# Run-to-run gain limit with delayed metrology on a copper polisher

A run-to-run controller corrects the polish time of the next wafer from the thickness measured on an earlier one. When that reading arrives $d$ runs late, integral control is stable if and only if the loop gain $g$ satisfies $0<g<2\sin[\pi/(2(2d+1))]$.

**Question.** A model copper tool with stand-alone metrology runs with $d=1$ at half of its gain limit. What happens to its stability, its settling and its thickness error when each of these changes is made separately?

1. The pressure is raised and the controller is not told.
2. The controller weight is halved.
3. The reading arrives later, or earlier.
4. Every second wafer goes unmeasured.
5. The controller allows for the correction that the gauge has not yet seen.

## Model and conventions

One run is one wafer. Wafer $n$ enters with a blanket copper film of thickness $H+w_n$, is polished for a time $t_n$, and should leave with thickness $h^*$. We take Preston's law for the removal rate, $r=KPV$, with pressure $P$, sliding speed $V$ and a constant coefficient $K$. The film is not cleared during the polish. The thickness error is

$$e_n=H+w_n-r\,t_n-h^*, \tag{1}$$

so a positive error means that too much copper remains.

The incoming thickness drifts by a fixed step per run, $w_{n+1}-w_n=\delta>0$. The gauge reports $y_n=e_n+v_n$, where the reading errors $v_n$ are independent, with zero mean and variance $\sigma^2$.

The delay $d$ is defined so that the reading of wafer $n$ first affects wafer $n+d+1$. With $d=0$ the tool has each reading before it starts the next wafer. With $d=1$ the stand-alone gauge measures wafer $n$ while wafer $n+1$ is being polished.

The integral controller has a weight $\lambda$ and a stored estimate $\hat r$ of the rate, and no bounds are placed on the time it sets:

$$t_{n+1}=t_n+\frac{\lambda}{\hat r}\,y_{n-d}. \tag{2}$$

Subtracting (1) for two consecutive wafers and inserting (2) gives

$$e_{n+1}=e_n-g\,e_{n-d}-g\,v_{n-d}+\delta,\qquad g=\lambda\,\frac{r}{\hat r}. \tag{3}$$

We call the loop stable if every solution of $e_{n+1}=e_n-g\,e_{n-d}$ decays to zero. The results below hold under these premises, with $g$ and $d$ constant from run to run.

## Deriving the gain limit

The trial solution $e_n=z^n$ gives the characteristic equation

$$p(z)=z^{d+1}-z^d+g=0. \tag{4}$$

The loop is stable when all $d+1$ roots lie inside the unit circle.

**Small gains.** For $g\le0$ we have $p(1)\le0$, while $p$ grows without bound along the positive real axis. There is then a real root $z\ge1$, and the loop is not stable. At $g=0$, $d$ roots lie at the origin and one lies at $z=1$. Since $p'(1)=1$, a small positive gain moves that root to $1-g+O(g^2)$, so the loop starts out stable.

**Reaching the circle.** The roots move continuously with $g$, so stability ends when one reaches $z=e^{i\theta}$. Complex roots come in conjugate pairs, and it suffices to take $0<\theta\le\pi$. Equation (4) then reads

$$g=z^d(1-z)=2\sin\frac{\theta}{2}\,\exp\left\{i\left[\left(d+\tfrac12\right)\theta-\frac{\pi}{2}\right]\right\}.$$

The gain is real and positive, so the phase must be a multiple of $2\pi$. This selects $\theta_k=(4k+1)\pi/(2d+1)$ with $k=0,1,\dots$, at the gains $2\sin(\theta_k/2)$. The smallest of these gains belongs to $\theta_0=\pi/(2d+1)$.

**No return.** Logarithmic differentiation of $g=z^d(1-z)$ gives, on the circle,

$$\frac{\partial\ln g}{\partial\ln z}=d+\frac{z}{z-1}=d+\frac12-\frac{i}{2}\cot\frac{\theta}{2}.$$

The real part of the reciprocal is

$$\frac{\partial\ln|z|}{\partial\ln g}=\frac{2(2d+1)}{(2d+1)^2+\cot^2(\theta/2)}>0. \tag{5}$$

Every crossing is therefore outward as $g$ rises, and a root that has left cannot come back. The loop is stable if and only if

$$0<g<g_{\max}(d)=2\sin\frac{\pi}{2(2d+1)}. \tag{6}$$

At the limit the error oscillates with a period of $2\pi/\theta_0=2(2d+1)$ runs. Because $\sin x<x$ for $x>0$, the limit lies below $\pi/(2d+1)$. For long delays $d\,g_{\max}\to\pi/2$, so the limit falls as $\pi/(2d)$.

| $d$ | $g_{\max}$ | $\pi/(2d+1)$ | Period at the limit (runs) |
|---|---|---|---|
| 0 | 2 | 3.14 | 2 |
| 1 | 1 | 1.05 | 6 |
| 2 | 0.618 | 0.628 | 10 |
| 3 | 0.445 | 0.449 | 14 |
| 4 | 0.347 | 0.349 | 18 |

## Measures of the response

**Settling.** Let $\rho$ be the largest modulus among the roots. The factor $\rho^n$ falls tenfold in $N=\ln10/\ln(1/\rho)$ runs. For $d=1$ the roots are $(1\pm\sqrt{1-4g})/2$. Above $g=1/4$ they form a complex pair with $\rho=\sqrt g$ and $\cos\theta=1/(2\sqrt g)$.

For any delay, let $\kappa_d$ be the value of (5) at $\theta_0$. To first order in $\ln(g/g_{\max})$,

$$\rho\approx\left(g/g_{\max}\right)^{\kappa_d}. \tag{7}$$

**Offset.** In a stable loop the mean error tends to a constant $b$. Averaging (3) gives

$$b=\delta/g, \tag{8}$$

which does not contain the delay.

**Scatter.** Let $x_n=e_n-b$, and let $c_j=\langle x_nx_{n-j}\rangle$ be its stationary covariances. The reading error $v_{n-d}$ first enters $x_{n+1}$, so it is uncorrelated with $x_n$ and all earlier values. We square $x_{n+1}=x_n-gx_{n-d}-gv_{n-d}$ and average, and separately multiply it by $x_{n+1-j}$ and average:

$$2c_d=g\,(c_0+\sigma^2),\qquad c_j=c_{j-1}-g\,c_{|d+1-j|}\quad(j\ge1).$$

For $d=1$ the second relation gives $c_1=c_0/(1+g)$. For $d=2$ it gives $c_2=(1-g)c_0/(1+g-g^2)$. The first relation then yields $c_0=\sigma^2A_d(g)$, with

$$A_0=\frac{g}{2-g},\quad A_1=\frac{g(1+g)}{(1-g)(2+g)},\quad A_2=\frac{g(1+g-g^2)}{(2-g)(1-g-g^2)}. \tag{9}$$

Each factor diverges at the corresponding limit (6). The scatter of the true thickness is $s=\sigma\sqrt{A_d}$, and the root-mean-square error is

$$E=\sqrt{b^2+s^2}. \tag{10}$$

## The baseline tool

The film is polished from $H$ = 1000 nm to $h^*$ = 500 nm. We assume a rate $r=\hat r$ = 10 nm/s, a weight $\lambda$ = 0.5, a drift $\delta$ = 1 nm per run and a gauge noise $\sigma$ = 4 nm. All numerical results belong to this model tool, and no measured property of copper enters them.

The nominal polish time is 50 s and the gain is $g_0$ = 0.500. Transients oscillate with a period of 8 runs and decay with $\rho$ = 0.707, so $N$ = 6.64 runs. The offset is $b_0$ = 2 nm, the scatter is 3.10 nm, and the total is $E_0$ = 3.69 nm.

A higher gain lowers the offset and raises the scatter. The balance is set by the sensitivity

$$S=\frac{\partial\ln E}{\partial\ln g}=\frac{\sigma^2gA_1'-2b^2}{2E^2},\qquad A_1'=\frac{2(1+2g)}{(1-g)^2(2+g)^2}. \tag{11}$$

At the baseline $S$ = 0.459, which is positive, so a small rise in gain increases the error.

In partial fractions $A_1=\tfrac23[1/(1-g)+1/(2+g)]-1$. This and $\delta^2/g^2$ are both convex on $0<g<1$, so $E^2$ lies above its tangent. For a stable gain $g=fg_0$,

$$E^2\ge E_0^2\,[1+2S(f-1)]. \tag{12}$$

## Change 1: higher pressure

The pressure is multiplied by $f$ = 1.2, while $\hat r$ keeps its old value.

**Reasoning.** Each second of correction now removes more copper, so the gain rises by the factor $f$. The limit depends on the delay alone and stays at 1. The offset should fall by the factor $1/f$, and $\rho$ should rise by $\sqrt f$, which slows the settling. Since $S$ is positive, the extra scatter outweighs the smaller offset. By (12), $E$ must rise by at least 8.8 %.

**Calculation.** The gain becomes 0.600, so $\rho$ = 0.775 and $N$ = 9.02 runs. The offset falls to 1.67 nm and the scatter rises to 3.84 nm. The total is 4.19 nm, an increase of 13.6 %, which respects the bound.

The pressure step also causes a transient. For a loop on target at the nominal time, with drift and noise set aside, the first two wafers are each overpolished by $(f-1)(H-h^*)$ = 100 nm before any correction arrives.

Stability is lost at $f=g_{\max}/g_0$ = 2. A change of $V$ or $K$ by the same factor has the same effect, because the three enter through their product. Multiplying $\hat r$ by $f$ restores the baseline gain.

## Change 2: half the weight

**Reasoning.** The gain drops to $1/4$, where the two roots merge at $z=1/2$. A higher gain gives $\rho=\sqrt g>1/2$, and a lower gain moves one real root above $1/2$. This is therefore the smallest $\rho$ available at $d=1$, and the oscillation should disappear.

The positive $S$ suggests that the error will fall too, but $S$ describes small changes. Halving the gain doubles the offset to 4 nm, which by itself exceeds $E_0$. The total must therefore rise, by at least 8.5 %.

**Calculation.** Transients take the form $(C_1+C_2n)\,2^{-n}$ with constants $C_1$ and $C_2$, and $N$ = 3.32 runs. The scatter falls to 1.72 nm. The total is 4.35 nm, an increase of 18.1 %.

Since $E^2$ is strictly convex, it has a single minimum, at $S=0$. Solving (11) puts it at $g$ = 0.411, where $E$ = 3.53 nm. A modest reduction of the weight thus lowers the error by 4.3 %, whereas halving it goes past the minimum.

## Change 3: a different delay

A queue at the gauge raises the delay to $d=2$ or $d=3$. Alternatively, a gauge on the tool reduces it to $d=0$. The gain stays at $g_0$.

**Reasoning.** A step in thickness appears unchanged on $d+1$ consecutive wafers, and each of them triggers a correction of $g$ times the step. A longer delay therefore means more overshoot, and we expect slower settling and more scatter. By (8), the offset stays the same as long as the loop is stable.

The gain $g_0$ lies between $g_{\max}(3)$ and $g_{\max}(2)$, so the loop should survive one extra run of delay and fail with two. With $\kappa_2$ = 0.290 and $\kappa_3$ = 0.205, equation (7) predicts $\rho\approx$ 0.9404 for $d=2$ and $\rho\approx$ 1.024 for $d=3$. For $d=0$ the limit doubles and the repeated correction disappears, so settling and scatter should both improve.

**Calculation.** For $d\ge1$ we put $z=\rho e^{i\theta}$ in (4) and separate the imaginary and real parts:

$$\rho=\frac{\sin d\theta}{\sin(d+1)\theta},\qquad g=\frac{\rho^d\sin\theta}{\sin(d+1)\theta}.$$

We solve these for $0<\theta<\pi/(d+1)$. The product of the moduli of all roots equals $g$, which lets us check that the pair found is the dominant one.

For $d=2$ the result is $\rho$ = 0.9406, close to the prediction. The third root has the smaller modulus $g/\rho^2$ = 0.565. Settling now takes 37.6 runs, longer than the baseline by a factor of 5.66. The scatter rises to 5.16 nm and the total to 5.54 nm, an increase of 50.2 %.

For $d=3$ the result is $\rho$ = 1.024, again close to the prediction. The quartic has no real root, because its minimum $p(3/4)$ is positive, so the other two roots form a pair of smaller modulus $\sqrt g/\rho$ = 0.690. The loop is unstable. The error oscillates with a period of 13.6 runs and doubles in amplitude every 28.9 runs.

For $d=0$ the single root is $1-g$ = 0.500. The scatter falls to 2.31 nm and the total to 3.06 nm, a decrease of 17.2 %.

**Retuning.** At $d=2$, returning to half of the limit means $g$ = 0.309. The offset becomes 3.24 nm and the total 4.05 nm, which recovers part of the loss. By (6) and (8), the offset of a stable loop satisfies $b>\delta/g_{\max}>(2d+1)\,\delta/\pi$, a lower bound that rises with $d$.

A longer delay raises the smallest attainable error and moves it to a lower gain, as the curves of $E$ against $g$ show for $d=0$, 1 and 2 at $\delta$ = 1 nm per run and $\sigma$ = 4 nm. At low gain all three approach the offset $\delta/g$, while at high gain the scatter drives them apart. For $d=1$ the minimum of 3.53 nm at $g$ = 0.411 lies between the halved weight and the baseline.

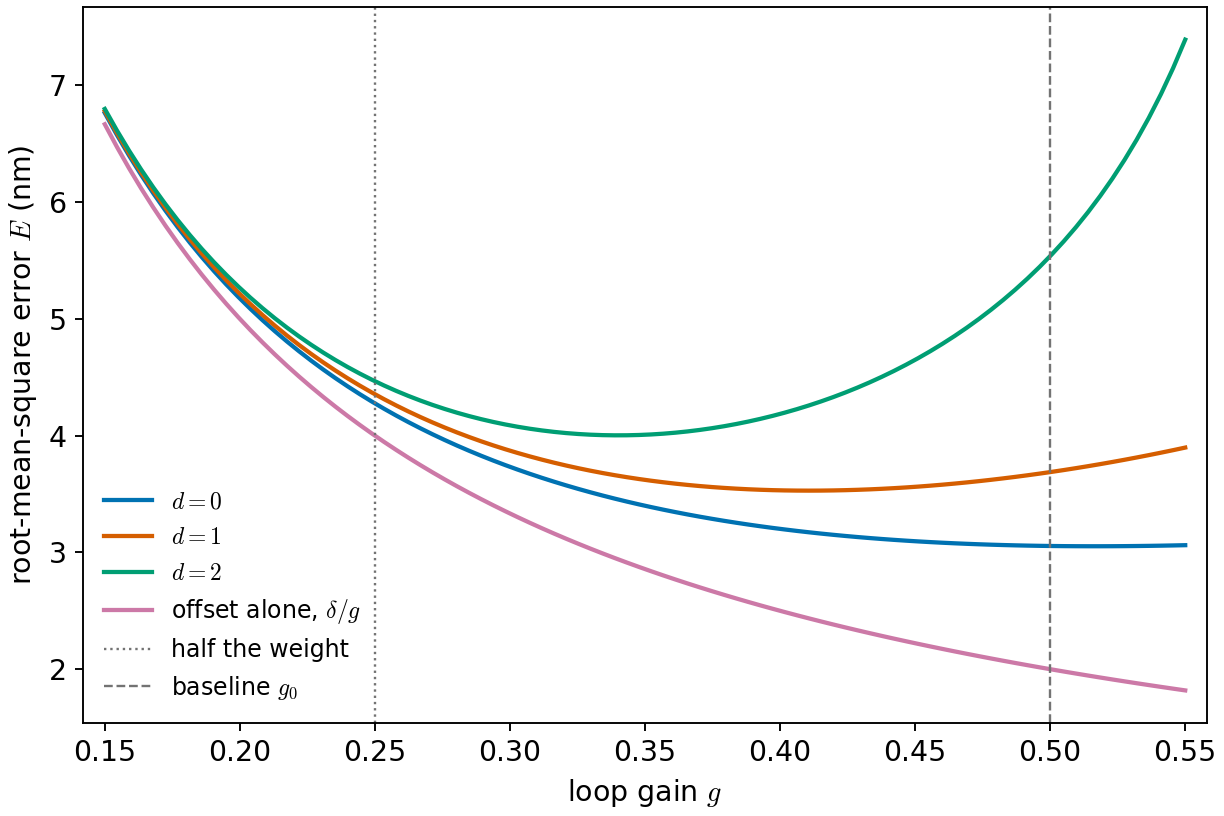

## Change 4: measuring every second wafer

The even wafers are measured, and each polish time is held for an even wafer and the odd wafer after it. The gauge is as slow as before and the weight is unchanged.

**Reasoning.** The reading of wafer $2k$ is ready for wafer $2k+2$, which is the next update. Counted in updates, the delay is zero. The gain limit should double and the scatter should fall to its $d=0$ value. Each correction must now cancel two steps of drift, however, so the offset on the measured wafers doubles. Since $2b_0>E_0$, the total error must rise.

**Calculation.** From (1) and the new update rule,

$$e_{2k+2}=(1-g)\,e_{2k}-g\,v_{2k}+2\delta,\qquad e_{2k+1}=e_{2k}+\delta.$$

The first relation is stable for $0<g<2$. Its decay factor per run is $\sqrt{|1-g|}$ = 0.707, which at this gain equals the baseline value.

The offset is $2\delta/g$ = 4 nm on the measured wafers and $2\delta/g+\delta$ = 5 nm on the others. Both groups have a scatter of 2.31 nm. Averaging the squared error over the two groups gives $E$ = 5.08 nm, an increase of 37.8 %. The gauge handles half as many wafers, and the mean of its readings understates the mean error of all wafers by $\delta/2$.

## Change 5: allowing for the unseen correction

At $d=1$ the reading $y_{n-1}$ does not contain the effect of the latest change of time, $t_n-t_{n-1}$. The controller now subtracts the removal that it expects from this change:

$$t_{n+1}=t_n+\frac{\lambda}{\hat r}\left[y_{n-1}-\hat r\,(t_n-t_{n-1})\right]. \tag{13}$$

**Reasoning.** Equation (1) gives $r(t_n-t_{n-1})=\delta-(e_n-e_{n-1})$. When $\hat r=r$, the bracket in (13) therefore equals $e_n-\delta+v_{n-1}$. The controller sees the present error, apart from the noise and one step of drift.

The loop should settle and scatter like one with $d=0$, while its offset grows by $\delta$. The squared offset gains 5 nm² and the variance loses 4.27 nm². These changes largely cancel, leaving a slight rise in $E$.

**Calculation.** For a general ratio $r/\hat r$, eliminating the times from (13) gives

$$e_{n+1}=(1-\lambda)\,e_n-(g-\lambda)\,e_{n-1}-g\,v_{n-1}+(1+\lambda)\,\delta.$$

The characteristic equation is now $z^2-(1-\lambda)z+g-\lambda=0$, so (6) no longer applies. By the Jury criterion, a real quadratic $z^2+a_1z+a_0$ has both roots inside the unit circle when $|a_0|<1$ and $1\pm a_1+a_0>0$. For $0<\lambda\le1$ these conditions reduce to

$$0<g<1+\lambda.$$

The rate may now grow to $(1+\lambda)/\lambda$ = 3 times its stored estimate before stability is lost, compared with 2 times at the baseline.

At $g=\lambda$ the roots are 0 and $1-\lambda$, so $N$ = 3.32 runs. The offset is $(1+\lambda)\delta/g$ = 3 nm and the scatter is 2.31 nm. The total is 3.79 nm, an increase of 2.7 %.

## Answers side by side

The factor $\rho$ is per run, and the offset for change 4 is the mean over both groups of wafers.

| Case | $g$ | Gain limit | $\rho$ | $N$ (runs) | $b$ (nm) | $s$ (nm) | $E$ (nm) |
|---|---|---|---|---|---|---|---|
| Baseline | 0.500 | 1 | 0.707 | 6.64 | 2 | 3.10 | 3.69 |
| 1: higher pressure | 0.600 | 1 | 0.775 | 9.02 | 1.67 | 3.84 | 4.19 |
| 2: half the weight | 0.250 | 1 | 0.500 | 3.32 | 4 | 1.72 | 4.35 |
| 3: $d=0$ | 0.500 | 2 | 0.500 | 3.32 | 2 | 2.31 | 3.06 |
| 3: $d=2$ | 0.500 | 0.618 | 0.941 | 37.6 | 2 | 5.16 | 5.54 |
| 3: $d=3$ | 0.500 | 0.445 | 1.02 | unstable | – | – | – |
| 4: every second wafer | 0.500 | 2 | 0.707 | 6.64 | 4.50 | 2.31 | 5.08 |
| 5: unseen correction | 0.500 | 1.50 | 0.500 | 3.32 | 3 | 2.31 | 3.79 |

The distance from the gain limit does not by itself fix the thickness error. Changes 2, 4 and 5 each widen the ratio of limit to gain, yet each raises $E$ in this model, because the squared offset grows by more than the variance falls. Removing the delay widens that ratio at an unchanged offset, and so lowers $E$.